The empty-layer assumption in the gate-doping test of oxide breakdown

Two capacitors have the same SiO₂ film, 2.6 nm thick, on the same p-type silicon. Their n+ polysilicon gates differ in doping: N = 10¹⁹ cm⁻³ in gate A and N = 10²⁰ cm⁻³ in gate B. Both are stressed at the same positive gate voltage V_g, with the substrate surface in inversion, so electrons tunnel from the substrate to the gate. Which quantity sets the rate of defect generation: the energy an electron brings, or the field in the oxide?

Conventions: q is the positive elementary charge, E is the magnitude of the oxide field, and ε_ox and ε_Si are absolute permittivities. V_FB is the flat-band voltage, ψ_s the band bending in the substrate, and V_p the band bending in the gate, counted positive when electrons are pushed away from the oxide. There is no charge in the oxide or at its interfaces.

1. The test, and where the assumption enters

The gate voltage divides as

V_g − V_FB − ψ_s = E t + V_p,   (1)

where t is the oxide thickness. To find V_p, suppose that the gate has a layer of width W next to the oxide that contains no electrons, and that the gate is neutral beyond it. This is the assumption to be examined.

Pause and predict: how does V_p then depend on E?

The layer holds the charge qNW per area, and this charge ends the oxide field, so W = ε_ox E/(qN). The field in the silicon falls linearly from ε_ox E/ε_Si to zero across W. The area of that triangle is the voltage drop:

V_p = aE²,   a = ε_ox²/(2qε_Si N).   (2)

Write U for V_g − V_FB − ψ_s. Equation (1) becomes aE² + tE = U, and its positive root is

E₀ = (S − t)/(2a),   S = √(t² + 4aU).   (3)

Now the two models of defect generation.

Energy-driven model. An electron that leaves the substrate at its Fermi level and loses no energy on the way has the energy qV_g above the gate Fermi level. Let the defects made per electron depend on this energy alone, and let breakdown come at the same defect density in both capacitors. At equal V_g the charge to breakdown Q_BD is then equal for A and B.

Field-driven model (E model). The lifetime is proportional to exp(−γE), with the same prefactor for both capacitors. The lifetime ratio is

R = T_A/T_B = exp[γ(E_B − E_A)].   (4)

The empty layer enters through E, and hence through R.

2. Let the electrons back in

Electrons in the gate follow a smooth distribution, so some of them remain inside the layer.

Pause and predict: for a given oxide field, does their presence make V_p larger or smaller than aE²?

Electrons cancel part of the donor charge. Ending the same oxide field then takes a more extended region of charge, which suggests a larger V_p. The calculation confirms this and gives the amount.

Let u(x) be the band bending, in volts, at depth x into the gate. It equals V_p at the oxide and goes to zero deep inside. With all donors ionised and holes left out, Poisson's equation reads

u″ = (q/ε_Si)(N − n).   (5)

For a parabolic conduction band with effective density of states N_c, in equilibrium with the gate Fermi level and treated by a local density,

n = N_c I(η − qu/kT),   N = N_c I(η).   (6)

Here kTη is the height of the Fermi level above the conduction-band edge deep in the gate. The function I, and its companion K needed below, are

I(η) = (2/√π) ∫₀^∞ x^(1/2)/(1 + exp(x − η)) dx,
K(η) = (4/(3√π)) ∫₀^∞ x^(3/2)/(1 + exp(x − η)) dx.

They satisfy dK/dη = I.

Pause and predict: what turns (5) into a relation between the field and the band bending, without solving for u(x)?

Multiply by u′ and integrate from deep in the gate, where u and u′ vanish, to the oxide. There |u′| = ε_ox E/ε_Si, so

ε_ox²E²/(2ε_Si) = qN V_p − q ∫₀^(V_p) n du.   (7)

The first term on the right is the empty-layer result. The second is what that result left out. By dK/dη = I,

∫₀^(V_p) n du = (kT/q) N_c [K(η) − K(η − qV_p/kT)].   (8)

When qV_p is many times kT and also exceeds kTη by many kT, few electrons remain at the oxide and the last term in (8) can be dropped. Dividing (7) by qN gives

V_p = aE² + θ,   θ = (kT/q) K(η)/I(η).   (9)

The correction is a constant voltage θ that does not depend on E. In a lightly doped gate, where exp(η) is small, K and I both approach exp(η) and θ becomes kT/q. In a degenerate gate the ratio K/I has to be kept.

3. From a voltage to a field

Pause and predict: V_g is fixed and the relation for V_p has gained θ. Does the gate drop rise by the full θ?

Put (9) into (1):

aE² + tE = U − θ.   (10)

This is the old quadratic with U lowered by θ. From (3), dE₀/dU = 1/S, so to first order

δE = −θ/S.   (11)

The oxide drop falls by θt/S, and the gate drop rises by the same θt/S. This is less than θ, because the smaller field also reduces aE².

The correction to the E-model ratio follows from (4):

δ(ln R) = −γ(θ_B/S_B − θ_A/S_A).   (12)

Pause and predict: which gate has the larger field correction? The lightly doped gate has the larger depletion drop, so it is a tempting choice. Look at (11) before deciding.

4. Numbers for the two gates

Take V_g = 2 V and T = 300 K. The remaining parameters describe a model capacitor and are assumed: relative permittivities 3.9 for the oxide and 11.7 for silicon, N_c = 2.8 × 10¹⁹ cm⁻³, ψ_s = 0.9 V for both capacitors, and γ = 40 nm/V.

The flat-band voltage needs care, because doping moves the gate Fermi level. Let V₀ be its value for a gate whose Fermi level lies at the conduction-band edge, assumed to be −1 V. Then V_FB = V₀ − (kT/q)η, and U = V_g − V₀ − ψ_s + (kT/q)η. This shift is included both before and after the correction, so the difference between the two calculations comes from the empty-layer assumption.

Gate A, N = 10¹⁹ cm⁻³
η = −0.904
U = 2.08 V
Empty-layer field E₀ = 0.480 V/nm
Empty-layer gate drop aE₀² = 0.828 V
θ = 27.5 mV
Decrease of the field, θ/S = 0.00454 V/nm

Gate B, N = 10²⁰ cm⁻³
η = 2.48
U = 2.16 V
Empty-layer field E₀ = 0.754 V/nm
Empty-layer gate drop aE₀² = 0.204 V
θ = 41.2 mV
Decrease of the field, θ/S = 0.0131 V/nm

The heavily doped gate has the larger correction, for two reasons. Its θ is larger, because its electrons are more degenerate. Its S = t + 2aE₀ is smaller, because a is inversely proportional to N. A large gate drop of the form aE² acts as a buffer: when the field falls, that drop falls too and gives back part of the lost voltage. Gate B has less of this buffer.

Gate doping N is varied from the value of gate A, 10¹⁹ cm⁻³, to that of gate B, 10²⁰ cm⁻³, with t = 2.6 nm, V_g = 2 V, T = 300 K, ψ_s = 0.9 V and V₀ = −1 V held fixed, and the plot shows the decrease of the field, θ/S. The lower curve keeps θ at its lightly doped limit kT/q, so its rise comes from the smaller S alone. The gap between the curves is the effect of degeneracy on θ, and it widens towards gate B.

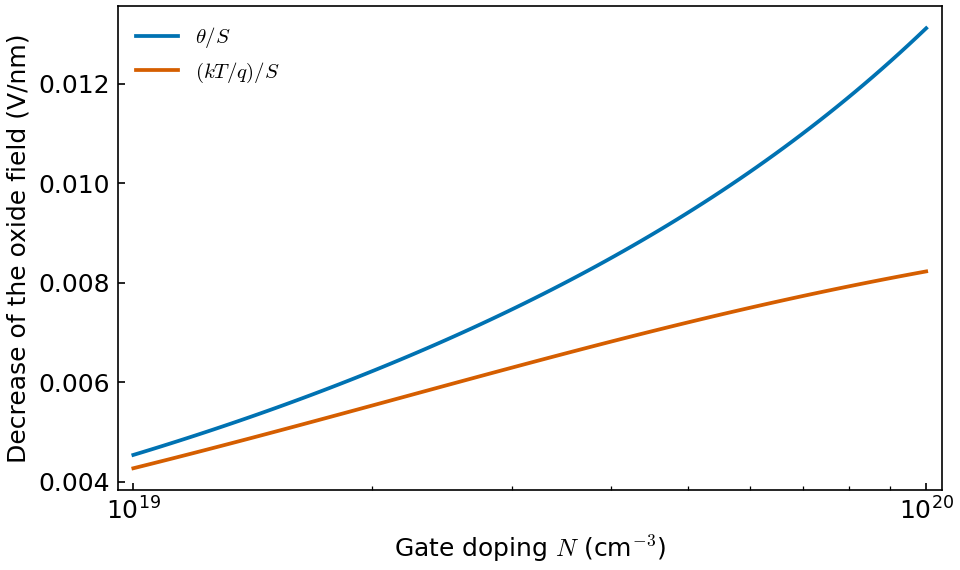

The field difference E_B − E_A therefore shrinks. It is 0.274 V/nm with empty layers and 0.265 V/nm with the correction, a reduction of 3.13 percent.

Pause and predict: will the lifetime ratio also change by just that percentage?

The ratio is exponential in the field difference, so the change in the exponent counts in full. With empty layers R = 5.68 × 10⁴. The correction multiplies it by 0.710, which gives R = 4.03 × 10⁴. A shift of a few percent in the field difference has lowered the predicted lifetime ratio by 29.0 percent.

5. Checking the steps that were dropped

Two approximations led to (11): the electrons left at the oxide were ignored in (8), and the field was expanded to first order in θ. Both can be removed by solving (1), (7) and (8) together numerically. For each gate the resulting field shift agrees with −θ/S within 1 percent. The neglected term K(η − qV_p/kT) is less than one thousandth of K(η) in both gates.

Holes were left out of (5). Take an assumed band gap of 1.1 eV, a valence-band density of states assumed equal to N_c, and holes in equilibrium with the gate Fermi level. The hole density at the oxide is then below one thousandth of N in both gates.

6. What happens to the test?

Pause and predict: how does θ change the energy-driven prediction at equal V_g?

It does not change it. The energy qV_g is the separation of the two Fermi levels, and it contains neither N nor θ. The prediction of equal Q_BD stands under the premises of section 1.

To compare the E model with this prediction, convert lifetime to charge. If each capacitor carries a constant current density J, then Q_BD = JT, and the E model gives

Q_A/Q_B = R J_A/J_B.   (13)

The energy-driven model gives 1 for the same quotient. The two predictions coincide when J_B/J_A = R, and at that current ratio the test cannot separate them. Letting the electrons back into the layer moves this blind point from J_B/J_A = 5.68 × 10⁴ to 4.03 × 10⁴.

A last question: by how much must V_g be raised on gate B to restore the field that the empty-layer formula promised, with ψ_s held fixed?

By (10), U must rise by θ_B, so V_g must rise by 41.2 mV. Each ballistic electron then arrives with 41.2 meV more energy. At fixed gate voltage the correction appears in the field; at fixed field it appears in the electron energy.